# Hyperbolic-cosine conductivity minimum of an acceptor-doped oxide

At fixed temperature, the conductivity of an acceptor-doped oxide can be written as a constant ionic term plus a hyperbolic cosine of the logarithm of oxygen pressure:

$$
\sigma(P)=\sigma_{\rm ion}+\sigma_{\min}\cosh\!\left[\frac14\ln\frac{P}{P_0}\right],\qquad
\sigma_{\min}=2e\,n_i\sqrt{\mu_n\mu_p}.
$$

Here $P$ is the oxygen partial pressure and $P_0$ is the pressure at which electrons and holes conduct equally well. The quantity $\sigma_{\min}$ is the minimum of the electronic part; the minimum of the total is $\sigma_{\rm ion}+\sigma_{\min}$. The derivation combines two equilibria, one charge balance and the sum of three partial conductivities.

## Premises and conventions

The symbol $e$ is the positive elementary charge, and $n$, $p$, $c_V$ and $c_A$ are the numbers per volume of electrons, holes, oxygen vacancies and acceptors. Lower-case $p$ is a hole concentration, upper-case $P$ a pressure. Defect charges are counted relative to the perfect lattice. In Kröger–Vink notation a dot is one positive relative charge, a prime one negative relative charge, and a cross means neutral.

1. The oxide is uniform and in equilibrium with oxygen gas at temperature $T$. The gas is ideal.
2. The acceptors are immobile and fully ionised, with relative charge $-ze$. Their concentration $c_A$ does not depend on $P$.
3. The charged defects are the acceptors, doubly ionised oxygen vacancies, electrons and holes. Defect association, protons and other charged defects are left out of the model.
4. Vacancies, electrons and holes are dilute, so each chemical potential varies as $k_BT$ times the logarithm of its concentration. The chemical potential of oxygen on its regular lattice site is taken as constant at fixed $T$.
5. The mobilities $\mu_n$ and $\mu_p$ and the vacancy diffusion coefficient $D_V$ do not depend on $P$.
6. The acceptors fix the vacancy concentration: $|n-p|\ll zc_A$.

The first five premises define the full model. The sixth produces the hyperbolic cosine, and its effect is calculated below.

## Step 1: oxygen exchange

An oxygen atom that leaves the lattice creates a vacancy and releases two electrons:

$$
\mathrm{O_O^{\times}}\rightleftharpoons \tfrac12\mathrm{O_2(g)}+\mathrm{V_O^{\bullet\bullet}}+2e'.
$$

In equilibrium the chemical potentials on the two sides are equal. The electrostatic energies cancel, because the vacancy has charge $+2e$ and the two electrons together have charge $-2e$. Hence

$$
\mu_{\rm O}=\tfrac12\mu_{\rm O_2}+\mu_V+2\mu_e ,
$$

where $\mu$ with these four subscripts denotes a chemical potential. With a reference concentration $c^\circ$ and a standard pressure $P^\circ$, the ideal forms are

$$
\mu_{\rm O_2}=\mu_{\rm O_2}^\circ+k_BT\ln\frac{P}{P^\circ},\quad
\mu_V=\mu_V^\circ+k_BT\ln\frac{c_V}{c^\circ},\quad
\mu_e=\mu_e^\circ+k_BT\ln\frac{n}{c^\circ}.
$$

Insert them and collect the logarithms:

$$
k_BT\ln\!\left[\frac{n^2c_V}{(c^\circ)^3}\left(\frac{P}{P^\circ}\right)^{1/2}\right]
=\mu_{\rm O}-\tfrac12\mu_{\rm O_2}^\circ-\mu_V^\circ-2\mu_e^\circ\equiv-\Delta G^\circ .
$$

The right side depends on temperature but not on oxygen pressure. Exponentiation gives the mass-action law

$$
n^2c_V\left(\frac{P}{P^\circ}\right)^{1/2}=K,\qquad
K=(c^\circ)^3e^{-\Delta G^\circ/k_BT}.
$$

The constant $K$ has the unit of a concentration cubed, since the pressure enters as a ratio.

## Step 2: electrons and holes

Electrons and holes recombine and are generated in pairs. In the dilute, non-degenerate regime their equilibrium is

$$
np=n_i^2 .
$$

The intrinsic concentration $n_i$ depends on temperature but not on $P$. The two laws together also fix the oxidation equilibrium. Squaring $p=n_i^2/n$ and replacing $n^2$ by its value from Step 1 gives

$$
p^2=\frac{n_i^4}{K}\,c_V\left(\frac{P}{P^\circ}\right)^{1/2}.
$$

This is the mass-action law for filling a vacancy from the gas while creating two holes. It adds no independent constant: $K$ and $n_i$ determine it.

## Step 3: charge balance

The uniform oxide is neutral. Vacancies count twice, acceptors $z$ times:

$$
2c_V+p=n+zc_A .
$$

Solved for the vacancies, this reads

$$
c_V=\frac{zc_A}{2}(1+\delta),\qquad \delta=\frac{n-p}{zc_A}.
$$

Premise 6 says $|\delta|\ll1$. Setting $\delta=0$ gives the fixed vacancy concentration

$$
c_V=\bar c_V\equiv\frac{zc_A}{2}.
$$

A singly charged acceptor therefore brings half a vacancy, and a doubly charged acceptor brings one. Electrons and holes still vary with $P$; their difference is small compared with the acceptor charge.

## Step 4: the quarter-power laws

With $c_V=\bar c_V$, the result of Step 1 becomes

$$
\bar n(P)=\sqrt{\frac{K}{\bar c_V}}\left(\frac{P}{P^\circ}\right)^{-1/4}.
$$

The bar marks values with fixed vacancy concentration. Recombination equilibrium then gives

$$
\bar p(P)=\frac{n_i^2}{\bar n}
=n_i^2\sqrt{\frac{\bar c_V}{K}}\left(\frac{P}{P^\circ}\right)^{1/4}.
$$

The exponent has two sources. One oxygen atom is half a molecule, which gives $P^{1/2}$. Two electrons accompany each vacancy, so a square root follows and halves the exponent again.

## Step 5: the three conductivities

In a uniform sample without concentration gradients, the current densities of the carriers add in the same electric field. The electronic parts are

$$
\sigma_n=e\mu_n\bar n,\qquad \sigma_p=e\mu_p\bar p .
$$

For dilute vacancies of charge $2e$, the Nernst–Einstein relation gives the mobility $2eD_V/k_BT$. Multiplication by charge and concentration yields

$$
\sigma_{\rm ion}=2e\,\bar c_V\,\frac{2eD_V}{k_BT}
=\frac{4e^2D_V\bar c_V}{k_BT}.
$$

Neither $D_V$ nor $\bar c_V$ depends on $P$, so $\sigma_{\rm ion}$ is constant along an isotherm.

The product of the electronic parts is constant as well:

$$
\sigma_n\sigma_p=e^2\mu_n\mu_p\bar n\bar p=e^2\mu_n\mu_pn_i^2 .
$$

At the pressure $P_0$ where $\sigma_n=\sigma_p$, each part is therefore the positive square root of this product:

$$
\sigma_n(P_0)=\sigma_p(P_0)=e n_i\sqrt{\mu_n\mu_p}.
$$

## Step 6: the hyperbolic cosine

The quarter-power laws carry these equal values to any other pressure within the premises:

$$
\sigma_n=e n_i\sqrt{\mu_n\mu_p}\left(\frac{P}{P_0}\right)^{-1/4},\qquad
\sigma_p=e n_i\sqrt{\mu_n\mu_p}\left(\frac{P}{P_0}\right)^{1/4}.
$$

Define

$$
u=\frac14\ln\frac{P}{P_0}.
$$

Then $(P/P_0)^{\pm1/4}=e^{\pm u}$, where the base is Euler's number. Since $e^u+e^{-u}=2\cosh u$,

$$
\sigma_n+\sigma_p=2e n_i\sqrt{\mu_n\mu_p}\,\cosh u
=\sigma_{\min}\cosh u ,
$$

with the elementary charge $e$ in the prefactor. Adding the constant ionic part gives

$$
\boxed{\sigma(P)=\sigma_{\rm ion}+\sigma_{\min}\cosh\!\left[\frac14\ln\frac{P}{P_0}\right]}
$$

The derivative with respect to $u$ is $\sigma_{\min}\sinh u$. It is negative for $u<0$, zero at $u=0$ and positive for $u>0$. The total conductivity therefore has one minimum, located at $P_0$.

## Step 7: where the minimum lies

The condition $\mu_n\bar n=\mu_p\bar p$, combined with $\bar n\bar p=n_i^2$, gives

$$
\bar n^2(P_0)=n_i^2\frac{\mu_p}{\mu_n}.
$$

The quarter-power law gives $\bar n^2=(K/\bar c_V)(P/P^\circ)^{-1/2}$. Equating the two expressions at $P_0$ and solving for the pressure,

$$
\frac{P_0}{P^\circ}=\left(\frac{K\mu_n}{\bar c_Vn_i^2\mu_p}\right)^2 .
$$

The concentrations themselves are equal at another pressure if the mobilities differ. Setting $\bar n=n_i$ gives

$$
P_i=P^\circ\left(\frac{K}{\bar c_Vn_i^2}\right)^2
=P_0\left(\frac{\mu_p}{\mu_n}\right)^2 .
$$

If electrons are more mobile than holes, $P_i<P_0$. The oxide must then be oxidised beyond the point of equal concentrations before the holes match the electron conductivity. At $P_i$ the electronic conductivity is $en_i(\mu_n+\mu_p)$. It exceeds $\sigma_{\min}$ by $en_i(\sqrt{\mu_n}-\sqrt{\mu_p})^2$, which is not negative.

The formulas also separate the roles of doping. Multiply $c_A$ by a factor $f$ at fixed temperature, with $K$, $n_i$, $D_V$ and the mobilities unchanged. Then $\sigma_{\rm ion}$ is multiplied by $f$, $P_0$ is divided by $f^2$, and $\sigma_{\min}$ stays the same. More acceptors raise the ionic floor and move the minimum to lower oxygen pressure.

## Step 8: slope and ionic window

On a double-logarithmic plot the slope is

$$
\frac{d\ln\sigma}{d\ln P}
=\frac14\,\frac{\sigma_{\min}\sinh u}{\sigma_{\rm ion}+\sigma_{\min}\cosh u}.
$$

Because $|\sinh u|<\cosh u$ and $\sigma_{\rm ion}\ge0$, its magnitude is below $1/4$. A larger ionic term reduces the magnitude at any fixed $u\ne0$. A slope below one quarter is thus compatible with quarter-power laws for both electronic carriers.

The ionic and electronic parts are equal where $\cosh u=\sigma_{\rm ion}/\sigma_{\min}$. For $\sigma_{\rm ion}>\sigma_{\min}$ there are two such pressures:

$$
P_\pm=P_0\exp\!\left[\pm4\,\operatorname{arcosh}\frac{\sigma_{\rm ion}}{\sigma_{\min}}\right].
$$

Between them the vacancies carry more than half of the conductivity. Their share is largest at $P_0$, where it equals $\sigma_{\rm ion}/(\sigma_{\rm ion}+\sigma_{\min})$.

## Step 9: parameters from three readings

Let $\sigma_1$, $\sigma_2$ and $\sigma_3$ be conductivities at $P_2/r$, $P_2$ and $P_2r$, with $r>1$. Write $\ell=\frac14\ln r$ and $u_2=\frac14\ln(P_2/P_0)$. The addition theorem

$$
\cosh(u_2\pm\ell)=\cosh u_2\cosh\ell\pm\sinh u_2\sinh\ell
$$

turns the sum and the difference of the outer readings into

$$
C\equiv\frac{\sigma_1+\sigma_3-2\sigma_2}{2(\cosh\ell-1)}=\sigma_{\min}\cosh u_2,
$$

$$
S\equiv\frac{\sigma_3-\sigma_1}{2\sinh\ell}=\sigma_{\min}\sinh u_2 .
$$

Using $\cosh^2u_2-\sinh^2u_2=1$, the three parameters follow:

$$
\sigma_{\min}=\sqrt{C^2-S^2},\quad
\sigma_{\rm ion}=\sigma_2-C,\quad
P_0=P_2\exp\!\left[-4\,\operatorname{artanh}\frac SC\right].
$$

## Step 10: the error from fixing the vacancies

Without premise 6, substitution of the two mass-action laws into charge balance gives one equation for $n$:

$$
\frac{2K}{n^2}\left(\frac{P^\circ}{P}\right)^{1/2}+\frac{n_i^2}{n}-n-zc_A=0 .
$$

The left side falls steadily from $+\infty$ to $-\infty$ as $n$ rises from zero, so there is one positive solution. Its $\delta$ satisfies $1+\delta>0$, because $c_V$ is positive. Comparison with the fixed-vacancy values gives

$$
c_V=\bar c_V(1+\delta),\quad
n=\bar n(1+\delta)^{-1/2},\quad
p=\bar p(1+\delta)^{1/2}.
$$

The full conductivity is therefore

$$
\sigma_{\rm full}=\sigma_{\rm ion}(1+\delta)+\sigma_n(1+\delta)^{-1/2}+\sigma_p(1+\delta)^{1/2}.
$$

Divided by $\sigma$, this is a weighted mean of the three factors. The ratio $\sigma_{\rm full}/\sigma$ consequently lies between the smallest and the largest factor, and it tends to one as $\delta\to0$.

## Numerical illustration: Mg-doped SrTiO$_3$ at 1100 K

The model places each Mg ion on a Ti site as Mg$^{2+}$ in place of Ti$^{4+}$, so $z=2$ and $\bar c_V=c_A$. The cubic perovskite cell contains one Ti site. Its lattice constant is 3.905 Å (compiled room-temperature value, Yubo Zhang 2017), and the model uses this cell volume at 1100 K too. A fraction 10⁻⁴ of the Ti sites holds Mg. Then

$$
\bar c_V=c_A=\frac{x_{\rm Mg}}{a^3},
$$

which is 1.68 × 10¹⁸ cm$^{-3}$.

The remaining material parameters are assumed, so the results below belong to the model:

| Assumed parameter at 1100 K | Value |
|---|---|
| Intrinsic concentration $n_i$ | 10¹⁵ cm$^{-3}$ |
| Exchange constant $K$ | 10⁴² cm$^{-9}$ |
| Electron mobility $\mu_n$ | 0.1 cm$^2$/(V s) |
| Hole mobility $\mu_p$ | 0.05 cm$^2$/(V s) |
| Vacancy diffusion coefficient $D_V$ | 5 × 10⁻⁶ cm$^2$/s |

The standard pressure is $P^\circ=$ 10⁵ Pa. The formulas of Steps 5 to 7 give

- $\sigma_{\rm ion}=$ 5.68 × 10⁻⁵ S/cm,
- $\sigma_{\min}=$ 2.27 × 10⁻⁵ S/cm,
- $P_0=$ 1.42 × 10⁻⁷ Pa,
- $P_i=$ 3.55 × 10⁻⁸ Pa.

The lowest total conductivity is 7.94 × 10⁻⁵ S/cm, and the vacancies carry 71.5 percent of it. The window in which they carry more than half extends from 2.67 × 10⁻¹⁰ Pa to 7.55 × 10⁻⁵ Pa.

Three oxygen pressures show both branches and the region near the minimum:

| $P$ (Pa) | $\bar n$ (cm$^{-3}$) | $\bar p$ (cm$^{-3}$) | $\sigma_n+\sigma_p$ (S/cm) | $\sigma$ (S/cm) |
|---|---|---|---|---|
| 10⁻¹⁰ | 4.34 × 10¹⁵ | 2.30 × 10¹⁴ | 7.14 × 10⁻⁵ | 1.28 × 10⁻⁴ |
| 10⁻⁷ | 7.72 × 10¹⁴ | 1.30 × 10¹⁵ | 2.27 × 10⁻⁵ | 7.95 × 10⁻⁵ |
| 10⁻⁴ | 1.37 × 10¹⁴ | 7.29 × 10¹⁵ | 6.06 × 10⁻⁵ | 1.17 × 10⁻⁴ |

The middle pressure lies inside the ionic window. The outer pressures lie outside it: electrons dominate the electronic part at the lowest pressure, and holes dominate it at the highest.

The total conductivity has its minimum at $P_0$, where the electron and hole lines cross, and the electronic sum lies below the ionic level between the two pressures $P_\pm$. Plotted are the fixed-vacancy conductivities against oxygen pressure at 1100 K, with a Mg fraction of 10⁻⁴ and the assumed parameters of the table above.

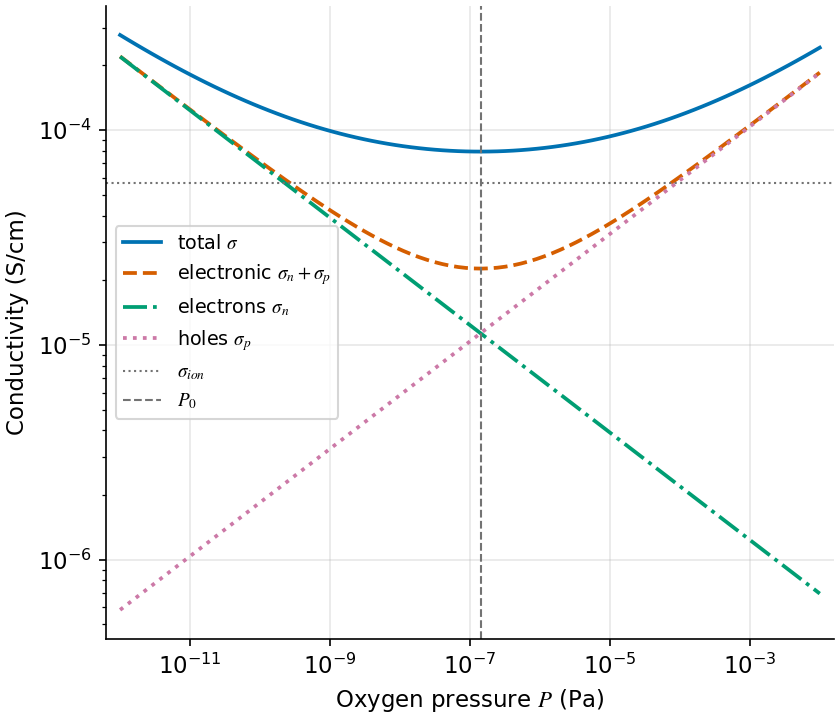

Solving the full charge balance of Step 10 at the same pressures tests premise 6. The largest relative difference between the full conductivity and the hyperbolic-cosine formula is 0.15 percent, which is below one percent.

The three full-model conductivities can also serve as readings for Step 9. They return $\sigma_{\rm ion}=$ 5.68 × 10⁻⁵ S/cm, $\sigma_{\min}=$ 2.26 × 10⁻⁵ S/cm and $P_0=$ 1.43 × 10⁻⁷ Pa. The differences from the values above come from the small variation of the vacancy concentration that the fixed-vacancy formula omits.